Covariant position and the imprimitivity theorem

Premises and conventions

Let G be the group of pairs g = (a, A), with a ∈ ℝ³ and A ∈ SU(2). It acts on space by gx = Rx + a, where R = R(A) is the rotation covered by A. It is the double cover of the proper Euclidean group. Let U be a strongly continuous unitary representation of G on a separable Hilbert space H ≠ 0, with inner products linear in the second argument. Write U(a) for translations and U(A) for rotations, so that U(a, A) = U(a)U(A) and U(A)U(a)U(A)⁻¹ = U(Ra). The generators p and J are defined by

U(a) = exp(−i a·p/ħ),  U(A) = exp(−iθ n·J/ħ) for A = exp(−iθ n·σ/2).

A sharp position observable is a projection-valued measure E on the Borel sets of ℝ³ with E(ℝ³) = 1. It is covariant if

U(g) E(Δ) U(g)⁻¹ = E(gΔ) for all g and Δ.  (1)

The pair (U, E) is irreducible if the bounded operators commuting with every U(g) and E(Δ) are the multiples of 1.

Theorem. Every covariant pair is unitarily equivalent to a pair on L²(ℝ³) ⊗ K = L²(ℝ³; K) of the form

(E(Δ)ψ)(x) = 1_Δ(x) ψ(x),  (U(a, A)ψ)(x) = D(A) ψ(R⁻¹(x − a)),  (2)

where 1_Δ is the indicator function of Δ and D is a continuous unitary representation of SU(2) on K. The pair is irreducible if and only if D is. In that case K = ℂ^(2s+1) with s = 0, 1/2, 1, …, and D = D^s is the spin-s representation.

What the standard form contains

Take an irreducible pair and let the operators act on Schwartz functions with values in K. The position operators X_j = ∫ x_j dE(x) multiply by x_j. Differentiating ψ(x − a) at a = 0 gives p = −iħ∇, hence

[X_i, p_j] = iħ δ_ij.

For a small angle θ, R⁻¹x = x − θ n×x, so

ψ(R⁻¹x) = ψ(x) − θ (n×x)·∇ψ = ψ(x) − (iθ/ħ) n·(X×p)ψ

to first order. With D(A) = exp(−iθ n·S/ħ), the total generator is

J = L + S,  L = X×p.

Now take the Fourier transform, with wavevector q = p/ħ ≠ 0 and q̂ = q/|q|. Since L·p = 0, the helicity J·p/(ħ|p|) acts on the fibre K at q as S·q̂/ħ. For D^s its eigenvalues are −s, −s+1, …, s, each occurring once. For a reducible pair, D is a direct sum of representations D^s, and a summand that supplies helicity λ also supplies every value from −|λ| to |λ| in integer steps.

A relativistic particle of mass m > 0 and spin s has momentum amplitudes f(q) ∈ ℂ^(2s+1) with norm ∫|f|² d³q/ω, where ω = √(q² + m²c²/ħ²). In Wigner's canonical spin basis its Euclidean transformations are

(U(a, A)f)(q) = exp(−iq·a) D^s(A) f(R⁻¹q).

The function f/√ω has the norm of L²(ℝ³; ℂ^(2s+1)) and obeys the same transformation law. Its inverse Fourier transform therefore transforms as in (2), and multiplication by 1_Δ(x) is a covariant position observable. The massive particle is localisable.

A photon has amplitudes f(q) ∈ ℂ³ with q·f(q) = 0, which rotate as vectors. On vectors the helicity operator is v ↦ i q̂×v. It annihilates q̂, and on the plane normal to q̂ it has eigenvalues +1 and −1. Transversality removes q̂, so the photon has helicities ±1 and lacks 0. If (1) held for some E, a summand D^s with integer s ≥ 1 would supply helicity +1 and with it helicity 0. This contradiction shows that the photon has no sharp position observable covariant under G.

A spinless atom

Model the centre of mass of a silicon atom in a deposition vapour as a particle of mass M = 28 amu whose internal state is held fixed. That state is assumed to be nondegenerate and rotation-invariant. Then s = 0, K = ℂ and J = L. Choose the wave packet

φ(x) = (πℓ²)^(−3/4) exp(−x²/(2ℓ²)),  ℓ = 10 nm.

Along each axis the position spread is ℓ/√2 = 7.07 nm and the momentum spread is ħ/(√2 ℓ). With p = Mv the velocity spread is 0.160 m/s.

Let Δ be the slab |x₁| < w/2 with w = 15 nm. The probability of finding the atom there is ⟨φ, E(Δ)φ⟩ = erf(w/(2ℓ)) = 0.711. If the packet is moved by d = 12 nm along x₁ and the slab stays, the probability becomes

½[erf((w/2 − d)/ℓ) + erf((w/2 + d)/ℓ)] = 0.259.

If the slab is moved by d as well, (1) restores the value 0.711.

The two curves start together at d = 0 and then separate: the probability falls towards zero if the slab stays, and keeps its value if the slab moves with the packet. Plotted is the probability of finding the atom in the slab against the displacement d, with ℓ = 10 nm and w = 15 nm held fixed.

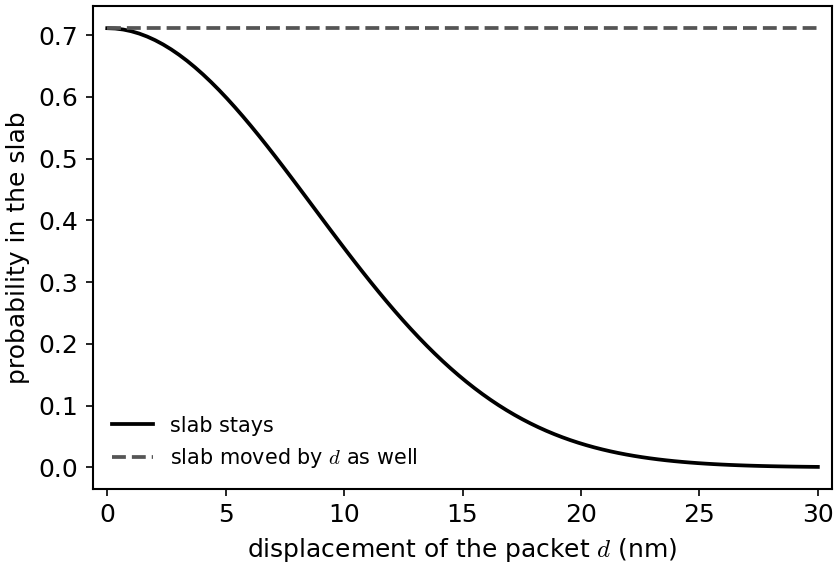

First derivation: Weyl operators and a Gaussian projection

Step 1. Weyl relations. Define V(k) = ∫ exp(ik·x) dE(x). By (1), conjugation with U(g) replaces a function h(x) under the integral by h(g⁻¹x). Hence

U(a)V(k)U(a)⁻¹ = exp(−ik·a) V(k),  U(A)V(k)U(A)⁻¹ = V(Rk).

For z = (a, k) put W(z) = exp(−ik·a/2) V(k)U(a). For z′ = (b, l), moving U(a) past V(l) gives

W(z)W(z′) = exp(iσ(z, z′)/2) W(z + z′),  σ(z, z′) = k·b − l·a.  (3)

It follows that W(z)† = W(−z). Since k·a is invariant under rotations, U(A)W(z)U(A)⁻¹ = W(Rz) with Rz = (Ra, Rk).

Step 2. A projection. Fix a length ℓ > 0, set |z|² = a²/ℓ² + ℓ²k² and dz = d³a d³k, and define through matrix elements

Π = (2π)⁻³ ∫ dz exp(−|z|²/4) W(z).

The Gaussian is even and real, so Π† = Π. The claim is

Π W(w) Π = exp(−|w|²/4) Π.  (4)

The left side is a double integral over u and v containing W(u)W(w)W(v). Put t = u + w + v. By (3), this product equals W(t) times the phase factor exp{i[σ(u, t + w) + σ(w, t)]/2}. Next put r = t − w and u = r/2 + y. The Gaussian exponent becomes

−(|u|² + |r − u|²)/4 = −|y|²/2 − |r|²/8.

The part of the phase that comes from r/2 is σ(t − w, t + w)/4 = −σ(w, t)/2, which cancels the term σ(w, t)/2. What remains is

∫ dy exp(−|y|²/2 + iσ(y, t + w)/2) = (2π)³ exp(−|t + w|²/8).

Since |t − w|²/8 + |t + w|²/8 = (|t|² + |w|²)/4, the remaining integral over t is the right side of (4). Setting w = 0 gives Π² = Π, so Π is an orthogonal projection. Let K = ΠH.

Step 3. The vectors W(z)κ with κ ∈ K span a dense subspace. Let N be the orthogonal complement of their span. It is invariant under every W(z), and Π vanishes on it. Restricted to N, therefore,

0 = W(w)ΠW(w)⁻¹ = (2π)⁻³ ∫ dz exp(−|z|²/4) exp(iσ(w, z)) W(z) for all w.

The Fourier transform of each matrix element of exp(−|z|²/4)W(z) thus vanishes. These matrix elements are continuous, so they vanish everywhere. As W(0) = 1, this forces N = 0. In particular K ≠ 0.

Step 4. The unitary map. From (3) and (4), for κ, κ′ ∈ K,

⟨W(z)κ, W(z′)κ′⟩ = exp(−iσ(z, z′)/2 − |z − z′|²/4) ⟨κ, κ′⟩.  (5)

On L²(ℝ³) define, with the Gaussian φ above and the present ℓ,

φ_z(x) = exp(ik·(x − a/2)) φ(x − a).

These functions arise from φ through operators that obey (3), and direct integration gives ⟨φ, φ_z⟩ = exp(−|z|²/4). Their inner products are therefore the scalar factor in (5). They span a dense subspace: if f is orthogonal to all of them, the Fourier transform of f*(x)φ(x − a) vanishes, and φ > 0 gives f = 0. Hence W(z)κ ↦ φ_z ⊗ κ extends to a unitary map from H onto L²(ℝ³) ⊗ K.

By (3), this map turns V(k) into multiplication by exp(ik·x) and U(a) into the shift ψ(x) ↦ ψ(x − a). Uniqueness of the Fourier transform of a measure then turns E(Δ) into multiplication by 1_Δ.

Step 5. Rotations. Because |Rz| = |z|, U(A) commutes with Π and restricts to a continuous unitary representation D on K. Thus U(A)W(z)κ = W(Rz)D(A)κ, which the map carries to φ_Rz ⊗ D(A)κ. Since φ_Rz(x) = φ_z(R⁻¹x), this is (2).

Step 6. Irreducibility. A bounded operator B that commutes with U and E commutes with W(z) and Π. It therefore maps K into K, and BW(z)κ = W(z)Bκ shows that it has the form 1 ⊗ b. It commutes with U(A) exactly when b commutes with D(A). By Schur's lemma the pair is irreducible if and only if D is. The irreducible continuous unitary representations of the compact group SU(2) are the D^s, which completes the proof.

Second derivation: spectral multiplicity and a cocycle

Step 1. One multiplicity throughout space. The spectral theorem with multiplicity represents H as a direct sum of spaces L²(M_n, μ; K_n). The M_n are disjoint Borel sets that fill ℝ³ up to a μ-null set, μ is a finite measure, dim K_n = n ∈ {1, 2, …, ∞}, and E(Δ) multiplies by 1_Δ. The null sets of μ are the sets with E(Δ) = 0, and by (1) translations preserve them. Write |Δ| for Lebesgue measure. Fubini's theorem gives

∫ d³a μ(Δ − a) = ∫ dμ(x) |Δ − x| = |Δ| μ(ℝ³).

If |Δ| = 0, then μ(Δ − a) = 0 for some a, hence μ(Δ) = 0. If μ(Δ) = 0, the left side vanishes and |Δ| = 0. So μ and Lebesgue measure have the same null sets, and a factor given by the square root of the density replaces μ by d³x.

The multiplicity function is unique up to null sets, so (1) makes each M_n translation-invariant up to null sets. By Fubini its indicator function is constant almost everywhere. One M_n fills ℝ³, the others are null, and H = L²(ℝ³; K).

Step 2. The cocycle. Let (T(a)ψ)(x) = ψ(x − a). Both U(a) and T(a) satisfy (1), so U(a)T(a)⁻¹ commutes with every E(Δ). Let these operators act together on functions Ψ(a, x) in L²(ℝ³ × ℝ³; K). The resulting unitary operator commutes with multiplication by bounded functions of a and x. By von Neumann's theorem on decomposable operators it multiplies by a measurable unitary function C(a, x), so that

(U(a)ψ)(x) = C(a, x) ψ(x − a)

for almost every a. The law U(a + b) = U(a)U(b) becomes

C(a + b, x) = C(a, x) C(b, x − a) almost everywhere.  (6)

Step 3. Removing the cocycle. Put F(x, y) = C(x − y, x). With a = x − y and b = y − z, where z is now a point of ℝ³, (6) reads

F(x, z) = F(x, y) F(y, z) almost everywhere.

By Fubini there is a point z₀ for which this holds for almost every (x, y), with F(x, z₀) measurable in x and unitary almost everywhere. Define B(x) = F(x, z₀). Then F(x, y) = B(x)B(y)⁻¹, or

C(a, x) = B(x) B(x − a)⁻¹.

The unitary change ψ(x) ↦ B(x)⁻¹ψ(x) leaves E unchanged and turns U(a) into T(a) for almost every a. Strong continuity extends this to every a.

Step 4. Rotations. Let (T(A)ψ)(x) = ψ(R⁻¹x). The operator Q(A) = U(A)T(A)⁻¹ commutes with E(Δ), hence multiplies by a unitary function D_A(x). It also commutes with translations:

Q(A)T(a) = U(A)T(R⁻¹a)T(A)⁻¹ = T(a)Q(A).

So D_A(x − a) = D_A(x) for almost every x, for each a, and D_A is a constant D(A). Constant matrices commute with T(A), so the group law of U gives D(AA′) = D(A)D(A′), and D inherits strong continuity from U and T. This is (2).

Step 5. Irreducibility. A bounded operator that commutes with E multiplies by a function b(x). Commuting with T(a) makes b constant, and commuting with U(A) makes b commute with D(A). Schur's lemma and the list of irreducible representations of SU(2) give K = ℂ^(2s+1) and D = D^s for an irreducible pair.

What each route assumes

Both routes assume a strongly continuous unitary representation of G, a normalised projection-valued measure and covariance (1). Both use Schur's lemma and the classification of the irreducible representations of SU(2). Neither uses a Hamiltonian, a mass or a canonical commutator as a premise.

The first route uses the Fourier transform on ℝ³, through V(k) and the uniqueness of transforms, together with a Gaussian that rotations leave unchanged. Its steps do not use the separability of H. The length ℓ enters the construction of K but not the form (2).

The second route uses the separability of H, the spectral theorem with multiplicity, von Neumann's theorem on decomposable operators and Fubini's theorem. It needs neither the operators V(k) nor a Gaussian. Translations carry any point of space to any other, which fixes the measure class and makes the multiplicity constant. Exactly one translation carries y to x, so the cocycle can be written as a function F(x, y) of the two points and removed as in Step 3.